## Miscut of a (100) silicon wafer from four 400 peaks

The miscut $\alpha$ is the angle between the surface normal and [100], the normal of the 400 planes. The wafer turns by $\varphi$ about its surface normal, and [100] leans towards the X-ray source at $\varphi=\varphi_0$. The glancing angle between incident beam and surface is $\omega$. One Cu K$\alpha$ line is followed throughout, so the Bragg angle $\theta_B$ is fixed. The detector accepts the diffracted beam at every setting, and refraction is left out.

With $\psi=\varphi-\varphi_0$, the unit vectors towards the source and along [100] are

$$\mathbf s=(\cos\omega,0,\sin\omega),\qquad \mathbf n=(\sin\alpha\cos\psi,\sin\alpha\sin\psi,\cos\alpha).$$

Bragg's condition $\mathbf s\cdot\mathbf n=\sin\theta_B$ becomes

$$\sin\theta_B=\sin\omega\cos\alpha+\cos\omega\sin\alpha\cos\psi. \tag{1}$$

The peak readings given for this exercise are:

| $\varphi$ | $0$ | $\pi/2$ | $\pi$ | $3\pi/2$ |
|---|---|---|---|---|
| $\omega$ | 34.41° | 34.36° | 34.71° | 34.76° |

Define $\Delta_x=\omega(\pi)-\omega(0)$ and $\Delta_y=\omega(3\pi/2)-\omega(\pi/2)$.

### Wrong attempt

To first order in $\alpha$, equation (1) gives

$$\omega(\varphi)=\theta_B-\alpha\cos(\varphi-\varphi_0). \tag{2}$$

Half a turn reverses the sign of the cosine. The peak differences are therefore taken as the tilt components:

$$\alpha\cos\varphi_0=\Delta_x,\qquad \alpha\sin\varphi_0=\Delta_y. \tag{3, wrong}$$

They are 0.30° and 0.40°, which gives the wrong miscut $\alpha_w=\sqrt{\Delta_x^2+\Delta_y^2}=$ 0.50°.

### Symptom and faulty line

Put the first component back into (2). The peaks at $\varphi=0$ and $\pi$ would lie at $\theta_B-\Delta_x$ and $\theta_B+\Delta_x$, a separation of 0.60°. The readings are separated by 0.30°.

The faulty line is (3). The tilt shifts the two peaks by equal amounts in opposite directions, so to first order $\Delta_x=2\alpha\cos\varphi_0$ and $\Delta_y=2\alpha\sin\varphi_0$.

### Mended derivation

The factor of one half also follows without linearisation. Let $0<\alpha<\theta_B$ and $\alpha<\pi/2-\theta_B$, and define

$$A=\sqrt{1-\sin^2\alpha\sin^2\psi},\qquad \tan\delta=\tan\alpha\cos\psi,\quad |\delta|<\pi/2.$$

Since $A\cos\delta=\cos\alpha$ and $A\sin\delta=\sin\alpha\cos\psi$, equation (1) reads $\sin\theta_B=A\sin(\omega+\delta)$. On the branch that tends to $\omega=\theta_B$ as $\alpha\to0$,

$$\omega=\arcsin\frac{\sin\theta_B}{A}-\delta. \tag{4}$$

Half a turn leaves $A$ unchanged and reverses $\delta$. Half the peak difference is therefore the value of $\delta$ at the first setting of the pair:

$$\tan\frac{\Delta_x}{2}=\tan\alpha\cos\varphi_0,\qquad \tan\frac{\Delta_y}{2}=\tan\alpha\sin\varphi_0.$$

Squaring and adding gives

$$\boxed{\tan\alpha=\sqrt{\tan^2\frac{\Delta_x}{2}+\tan^2\frac{\Delta_y}{2}}} \tag{5}$$

The signs of the two components fix the quadrant of $\varphi_0$.

### Size of the error

The half-differences are 0.15° and 0.20°. Equation (5) gives $\alpha=$ 0.25°, with $\varphi_0=$ 53.1°. The wrong attempt overstates the miscut by 0.25°; the ratio $\alpha_w/\alpha$ is 2.00.

As a check, the first pair and (4) give $\theta_B=$ 34.56°. With this value, (1) puts the peaks of the second pair at 34.36° and 34.76°, in agreement with the table.

The glancing angle $\omega$ at the peak is plotted against $\varphi$, from (4) with $\alpha=$ 0.25° and from (2) with the wrong miscut $\alpha_w=$ 0.50°; both curves have $\theta_B=$ 34.56° and $\varphi_0=$ 53.1°. The four readings lie on the curve of the mended miscut, while the wrong one swings about twice as far and misses all four.

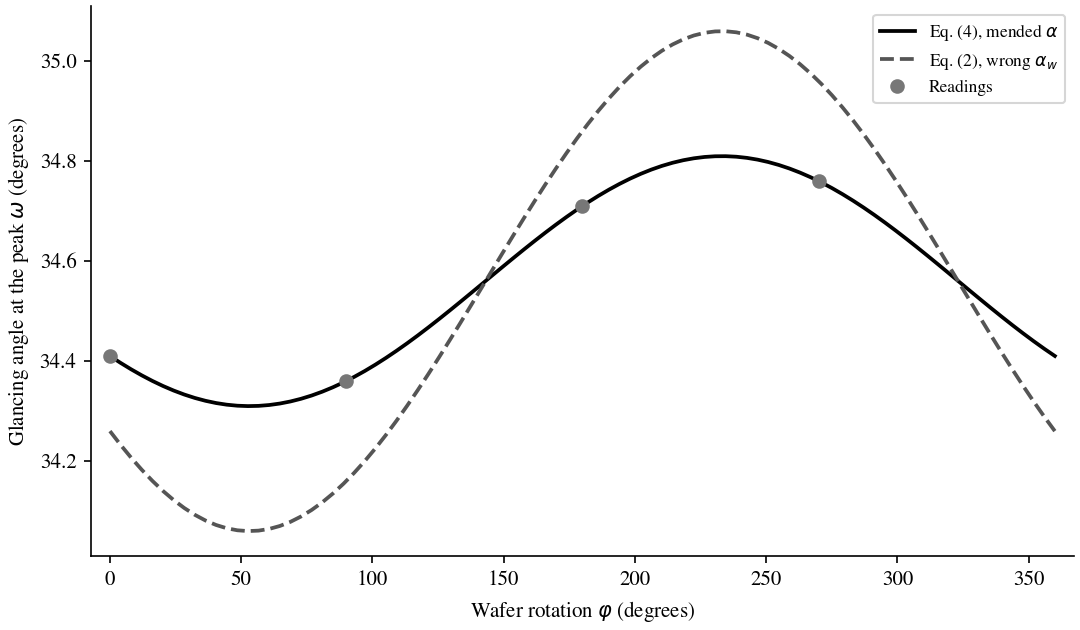

